WEIGHTED FIRST MOMENT OF CHARGE IN A NONUNIFORM GATE DIELECTRIC
Margin comments in six problems

Conventions. The dielectric fills 0 ≤ x ≤ d. The gate lies at x < 0 and the semiconductor at x > d. All quantities depend on x alone. The absolute permittivity ε(x) is positive, bounded away from zero, may jump at internal boundaries, and does not depend on the field. The density ρ(x) counts charge per volume other than polarization charge. A sheet of charge per area is a narrow spike of ρ, and a sheet at x = d belongs to the dielectric. The gate is an ideal conductor. The gate voltage V_G is taken relative to the semiconductor bulk. Both φ and V_G are in volts, and q > 0 is the elementary charge.

The statement under comment is

ΔV_FB = −∫₀ᵈ ρ(x) S(x) dx,  with S(x) = ∫₀ˣ dx′/ε(x′).

Here ΔV_FB is the flat-band voltage with ρ present minus the flat-band voltage without it. Work functions and interface dipoles are the same in both cases.

COMMENT 1. Which electrode holds the image charge?

Problem 1. Find the displacement D(x) in the dielectric at flat band, and the charge per area σ_G on the gate.

Solution. Gauss's law in one dimension reads dD/dx = ρ. It needs one boundary value, and the words "flat band" supply it. The potential in the semiconductor is uniform up to its surface, so the field there is zero, and D = 0 just beyond x = d. Integrating from x to that point gives

0 − D(x) = ∫ₓᵈ ρ(x′) dx′,  so  D(x) = −∫ₓᵈ ρ(x′) dx′.

The field inside the gate is zero as well. Gauss's law across the gate surface therefore gives

σ_G = D(0⁺) = −∫₀ᵈ ρ(x) dx.

The whole image charge sits on the gate. This is a property of the flat-band condition: at another gate voltage D need not vanish at the semiconductor, and the image charge is then shared.

The permittivity has not entered. Where ε jumps, D stays continuous unless a sheet of non-polarization charge lies there. The polarization charge at the jump is already contained in ε and must not be added to ρ.

COMMENT 2. How does a double integral become one weighted integral?

Problem 2. Turn the displacement of Problem 1 into the flat-band shift, and explain the minus sign.

Solution. At flat band the semiconductor surface has the potential of the bulk. The gate voltage is then

V_G = V₀ + φ(0) − φ(d),

where V₀ collects the work-function difference and the dipole steps. Without ρ, D vanishes throughout the dielectric, φ(0) = φ(d), and the flat-band voltage is V₀. Hence ΔV_FB = φ(0) − φ(d). With the field E = −dφ/dx = D/ε,

ΔV_FB = ∫₀ᵈ D(x)/ε(x) dx = −∫₀ᵈ [1/ε(x)] ∫ₓᵈ ρ(x′) dx′ dx.

The integration region is the triangle 0 ≤ x ≤ x′ ≤ d. For integrable ρ and bounded 1/ε the order may be exchanged (Fubini's theorem). At fixed x′, the variable x runs from 0 to x′:

ΔV_FB = −∫₀ᵈ ρ(x′) [∫₀^(x′) dx/ε(x)] dx′ = −∫₀ᵈ ρ(x′) S(x′) dx′.

This is the statement under comment. For uniform ε = ε_ox the weight is S = x/ε_ox, and

ΔV_FB = −(1/ε_ox) ∫₀ᵈ x ρ(x) dx,

which is minus the ordinary first moment divided by ε_ox.

A single sheet Q at x = s shows the meaning of the weight. Between gate and sheet D = −Q; between sheet and semiconductor D = 0. The voltage therefore drops in the part of the dielectric on the gate side of the sheet, and ΔV_FB = −Q S(s). The quantity 1/S(s) is the capacitance per area between the gate and the plane x = s. A positive sheet needs a negative gate charge to keep the semiconductor flat, hence the minus sign.

COMMENT 3. What changes if distance is measured from the semiconductor?

Problem 3. Rewrite the shift with the weight T(x) = ∫ₓᵈ dx′/ε(x′), which vanishes at the semiconductor. Then find the shift caused by a sheet +P at x = a and a sheet −P at x = b, with a < b.

Solution. The two weights add to a constant, S(x) + T(x) = S(d). Substituting S = S(d) − T gives

ΔV_FB = −S(d) ∫₀ᵈ ρ dx + ∫₀ᵈ ρ T dx.

Replacing S by T while keeping the minus sign is thus an error in two places: it loses the term in the total charge and reverses the sign of the moment.

For the pair of sheets the total charge is zero, yet

ΔV_FB = −P S(a) + P S(b) = P ∫ₐᵇ dx/ε(x) > 0 for P > 0.

A neutral dielectric can therefore shift flat band. The permittivity between the two sheets sets the size of the shift; the permittivity elsewhere drops out.

COMMENT 4. Why not use the ordinary moment with an average permittivity?

Problem 4. A stack has a layer (t₁, ε₁, ρ₁) next to the gate and a layer (t₂, ε₂, ρ₂) next to the semiconductor, each uniform. Find the shift. Compare it with the ordinary first moment divided by the series permittivity ε_s = d/S(d), for equal thicknesses d/2, equal densities ρ, ε₁ = 2ε and ε₂ = ε.

Solution. The weight is continuous, with a change of slope at the internal boundary:

S = x/ε₁ for x ≤ t₁,
S = t₁/ε₁ + (x − t₁)/ε₂ for x ≥ t₁.

In a uniform layer the mean of a linear weight is its value at the middle. Multiplying each mean by the charge of its layer gives

ΔV_FB = −[ρ₁t₁²/(2ε₁) + ρ₂t₂(t₁/ε₁ + t₂/(2ε₂))].

Charge in the second layer feels the full thickness of the first. Charge in the first layer does not feel the second at all.

For the stated case the three terms in the bracket are ρd²/(16ε), ρd²/(8ε) and ρd²/(8ε), so

ΔV_FB = −5ρd²/(16ε).

The series permittivity follows from S(d) = d/(4ε) + d/(2ε) = 3d/(4ε). The ordinary moment is ρd²/2, and dividing it by ε_s gives a shift of −3ρd²/(8ε), which is too large in magnitude by the factor 6/5. The series permittivity reproduces S at x = 0 and x = d, but here it misses the values between.

COMMENT 5. What does moving charge do, and what can a shift reveal?

Problem 5. (a) Ions drift with current density J(x,t), positive toward the semiconductor, and none cross x = d. The permittivity is constant in time. Find the rate of change of ΔV_FB, where ΔV_FB at each instant belongs to the ion distribution of that instant. (b) For ρ ≥ 0, find the least total charge per area Q that can produce a given shift.

Solution. (a) Charge conservation reads ∂ρ/∂t = −∂J/∂x. Inserting it and integrating by parts gives

dΔV_FB/dt = ∫₀ᵈ (∂J/∂x) S dx = [J S]₀ᵈ − ∫₀ᵈ J (dS/dx) dx.

The boundary term vanishes at x = d because J = 0 there, and at x = 0 because S = 0 there. Since dS/dx = 1/ε,

dΔV_FB/dt = −∫₀ᵈ J(x,t)/ε(x) dx.

Ions may even enter or leave through the gate surface without adding a term, because charge at that surface has zero weight. Drift of positive ions toward the semiconductor makes the flat-band voltage more negative.

(b) Because ε is positive, S rises from 0 to S(d). For ρ ≥ 0 this gives

−ΔV_FB = ∫₀ᵈ ρ S dx ≤ Q S(d),  so  Q ≥ −ΔV_FB/S(d).

Equality holds when all the charge is a sheet at x = d. One shift thus gives a lower bound on the charge. It does not give the charge itself unless the distribution is known.

COMMENT 6. Sodium ions drifting across the oxide

Problem 6. A model SiO₂ layer of thickness d = 100 nm has an assumed uniform relative permittivity of 3.9. It contains N = 3 × 10¹¹ cm⁻² sodium ions, each of charge +q, and no other charge. At first their density is proportional to exp(−x/λ), with an assumed decay length λ = 20 nm. A positive gate bias then drives them across, until the density is the mirror image, proportional to exp(−(d − x)/λ). No ion leaves the layer. The positions are held fixed while flat band is read. Find the shift before the drift, for a uniform spread of the ions, and after the drift. What lower bounds on N follow from the first and last shifts?

Solution. With ε_ox the absolute permittivity of the layer, S = x/ε_ox. Each shift then depends on the mean ion position x̄ alone:

ΔV_FB = −qN x̄/ε_ox.

For the first distribution the finite thickness cuts off the exponential. The mean is

x̄₁ = ∫₀ᵈ x exp(−x/λ) dx / ∫₀ᵈ exp(−x/λ) dx = λ − d/[exp(d/λ) − 1].

This gives x̄₁ = 19.3 nm. The uniform spread has x̄ = d/2, and the mirror image has x̄₂ = d − x̄₁ = 80.7 nm. The shifts are:

Before drift, ions near the gate: ΔV_FB = −0.269 V
Uniform spread: ΔV_FB = −0.696 V
After drift, ions near the semiconductor: ΔV_FB = −1.12 V

The drift itself changes the flat-band voltage by

−qN(x̄₂ − x̄₁)/ε_ox = −qN(d − 2x̄₁)/ε_ox = −0.854 V.

The number of ions has stayed the same; the change comes from their displacement. Problem 5(a) gives the same value, since the time integral of ∫₀ᵈ J dx is the charge per area times the mean displacement, qN(x̄₂ − x̄₁). The course of the drift in time does not matter.

How strongly do the shifts before and after the drift depend on the assumed decay length? The plot shows both against λ, with d = 100 nm, N = 3 × 10¹¹ cm⁻² and a relative permittivity of 3.9 held fixed. They lie farthest apart for short λ, and as λ grows both approach the shift of the uniform spread, so that the drift changes the flat-band voltage less and less.

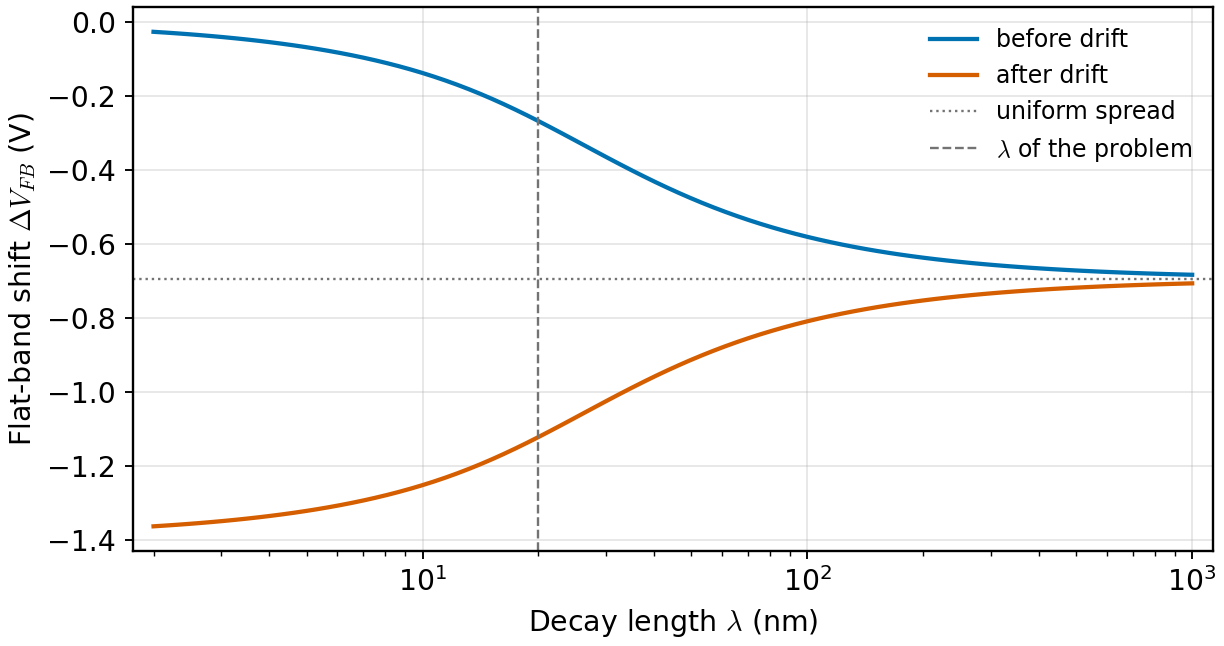

For the bounds, S(d) = d/ε_ox, so Problem 5(b) gives

N ≥ −ε_ox ΔV_FB/(qd).

The shift before the drift yields N ≥ 5.80 × 10¹⁰ cm⁻². The shift after it yields N ≥ 2.42 × 10¹¹ cm⁻². Both lie below the true N, and the second is the tighter one because the ions then sit where the weight is larger. These values belong to the model layer with its assumed permittivity and decay length.